Dear colleague,

My first derivation below is **wrong**: it makes an orbital rotation generate three-body forces.

An operator of rank $m\ge1$ ($m$-body) is a sum of strings of $m$ fermion creators followed by $m$ annihilators. Colons denote normal ordering relative to the empty vacuum. In a finite orbital basis, take $H=h+V$ with one-body $h$ and two-body $V$, and expand

$$e^SHe^{-S}=H+[S,H]+\tfrac12[S,[S,H]]+\dots$$

**The wrong attempt.** For $A$ and $B$ of ranks $m$ and $n$, Wick's theorem gives

$$AB={:}AB{:}+C_{AB},\tag{1}$$

where $C_{AB}$ collects the terms with $k\ge1$ contractions, of rank $m+n-k$. Arguing that fermions anticommute, I write

$${:}BA{:}=-{:}AB{:}\quad\text{(wrong)},\tag{2}$$

$$[A,B]=2\,{:}AB{:}+C_{AB}-C_{BA}\quad\text{(wrong)}.\tag{3}$$

The rank comes out as $m+n$, so a one-body $S$ would induce the three-body term $2\,{:}SV{:}$.

**The symptom.** A one-body $S$ conserves the electron number $N$, so $[S,N]=0$. But $C_{SN}=C_{NS}=S$, so (1) gives ${:}SN{:}=S(N-1)$, and (3) predicts $[S,N]=2S(N-1)$. For two electrons you get $2S$ instead of zero.

**The faulty line** is (2). Moving $2n$ operators past $2m$ others takes $4mn$ transpositions, so the sign is $(-1)^{4mn}=+1$.

**The mended derivation.** The uncontracted terms cancel:

$$[A,B]=C_{AB}-C_{BA},\qquad \text{rank}\le m+n-1.$$

A one-body $S$ therefore leaves $H$ at most two-body at every order. A two-body $S$ adds at most one rank per order.

A pure excitation operator $T$ contains only creators of virtual orbitals and annihilators of occupied ones, which all anticommute. By the product rule, each commutator with $T$ removes one operator of the opposite kind (virtual annihilator or occupied creator) from every surviving string and supplies none. A string of $H$ has at most four, so the fifth nested commutator vanishes.

**The size of the error.** Model minimal-basis H₂ by real orthonormal orbitals $g$ (even) and $u$ (odd), with these assumed integrals in hartree:

- one-electron: $h_g$ = −1.25, $h_u$ = −0.5;
- Coulomb: $J_{gg}=J_{uu}$ = 0.7, $J_{gu}$ = 0.65;
- exchange: $K$ = 0.2.

Rotate by $\theta$ = 0.1 rad with

$$S=\theta\kappa,\qquad\kappa=\sum_\sigma\left(a^\dagger_{u\sigma}a_{g\sigma}-a^\dagger_{g\sigma}a_{u\sigma}\right).$$

Let $|G\rangle=a^\dagger_{g\uparrow}a^\dagger_{g\downarrow}|0\rangle$, define $|U\rangle$ likewise for $u$, and let $|M\rangle=\kappa|G\rangle/\sqrt2$ be the open-shell singlet. Then $\langle M|\kappa|U\rangle=-\sqrt2$ and

$$H|G\rangle=(2h_g+J_{gg})|G\rangle+K|U\rangle,$$

$$H|M\rangle=(h_g+h_u+J_{gu}+K)|M\rangle.$$

The first-order coupling is thus

$$\langle M|[S,H]|G\rangle=\sqrt2\,\theta\,(h_g-h_u+J_{gg}-J_{gu}-2K).$$

Rule (3) adds $2\,{:}SV{:}+2\,{:}Sh{:}$. The three-body term annihilates two-electron states, so it cannot reveal the slip here. In the two-body term, $S$ rotates one electron while $h$ acts on the other, adding

$$2\langle M|{:}Sh{:}|G\rangle=2\sqrt2\,\theta h_g.$$

The model's coupling becomes −0.509 hartree instead of −0.156 hartree. The error, −0.354 hartree, is 2.27 times the correct coupling, and since both are linear in $\theta$, a smaller angle does not reduce this ratio. Shifting $h_g$ and $h_u$ by a common constant changes the error but not the correct coupling: the wrong answer depends on where you put the zero of energy.

Against the correct coupling, which stays at −0.156 hartree when $h_g$ and $h_u$ are both shifted by $\Delta$, the prediction of rule (3) rises along a straight line of slope $2\sqrt2\,\theta$ and even changes sign. Both are plotted for $\theta$ = 0.1 rad, with the Coulomb and exchange integrals held fixed. They agree only at $\Delta$ = 1.25 hartree, where the shifted $h_g$ happens to vanish and you would miss the slip altogether.

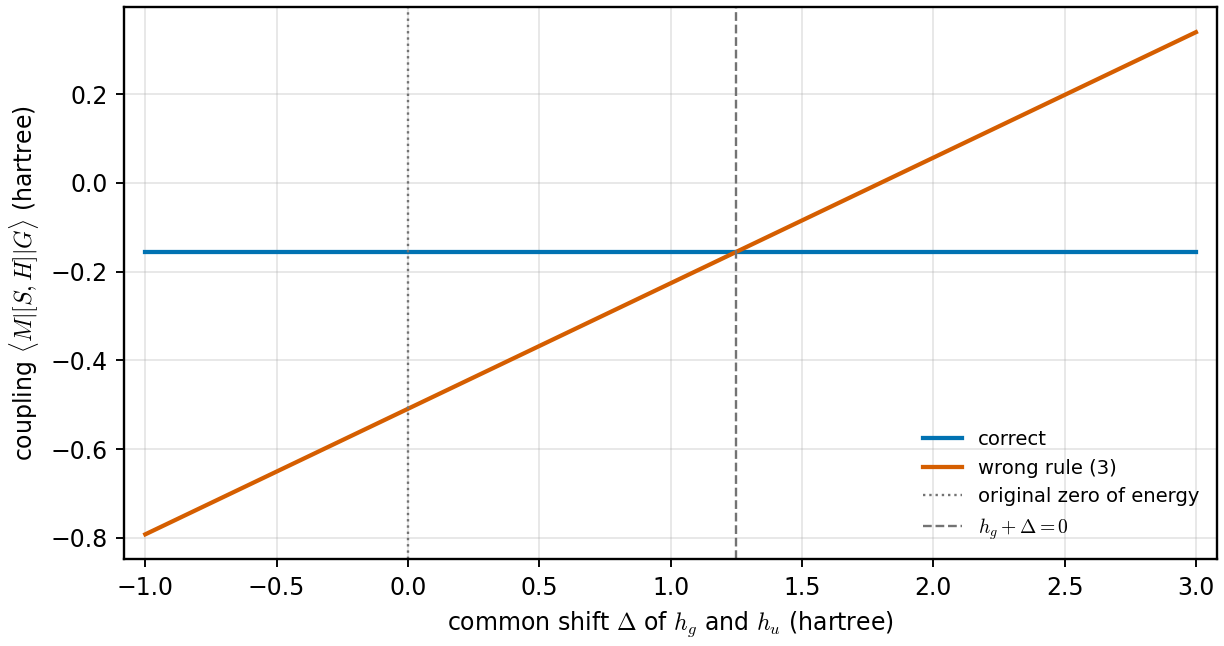

